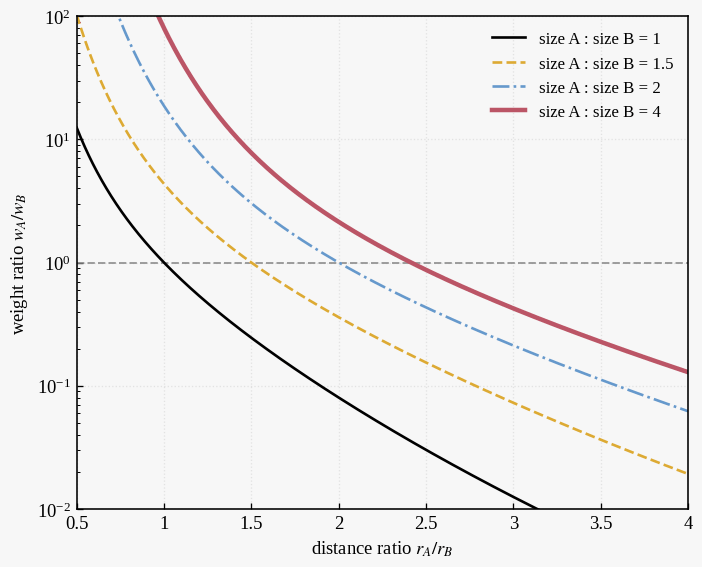

**Figure 1.** Ratio of the Becke weights of two atoms, $w_A/w_B$, at points on the straight line between their nuclei, against the ratio of the distances to A and B. The weights are evaluated from their analytic formula and involve no electron density. Each curve belongs to one nominal size ratio A : B. The grey dashed line marks equal weights, the boundary between the two atomic cells.

Becke weights divide the space of a molecule smoothly among its atoms. For unequal atoms, the boundary is moved by a size-dependent shift $a$, whose magnitude is not allowed to exceed a limit $a_{\max}$. This limit can be recovered from Fig. 1. With $\mu=(r_A-r_B)/R$, where $R$ is the internuclear distance, the weights depend on $\nu=\mu+a(1-\mu^2)$ and are equal at $\nu=0$. If a curve meets the grey line at the distance ratio $t$, its shift is therefore

$$a=-\frac{1}{4}\left(t-\frac{1}{t}\right).$$

The three thinner curves cross at distance ratios equal to their nominal size ratios; the blue one, for example, gives $a=-(2-0.5)/4=-0.375$. The thick curve, labelled 4, would need $a=-0.94$ to do the same. Inserting its actual crossing gives $a=-0.50$, and a reading error of 0.05 in $t$ changes this by only about 0.015. The limit is thus $a_{\max}\approx0.50$.

The height of the thick curve midway between the nuclei, at distance ratio 1, provides a second test. There $\mu=0$ and $\nu=a$. The weight of A is $w_A=\tfrac12[1-f(f(f(\nu)))]$ with $f(x)=(3x-x^3)/2$, and $w_B=1-w_A$. For $a=-0.5$ the triple application of $f$ gives $-0.975$, hence $w_A/w_B=1.975/0.025\approx80$, in agreement with the curve. The unlimited shift would put this point above $10^8$, far outside the plot.

The value one half has a geometric origin. Along the line from A to B, $\mu$ runs from $-1$ to $1$, and $d\nu/d\mu=1-2a\mu$. This slope stays non-negative everywhere only if $|a|\le\tfrac12$. A stronger shift towards B would make $\nu$ first fall on leaving nucleus A, so that it would no longer order the points from A to B. The limit has a consequence for the label of the thick curve: every nominal size ratio larger than the distance ratio at its crossing produces this same curve. Its shape reveals $a_{\max}$, but not that the atoms were assigned a size ratio of 4.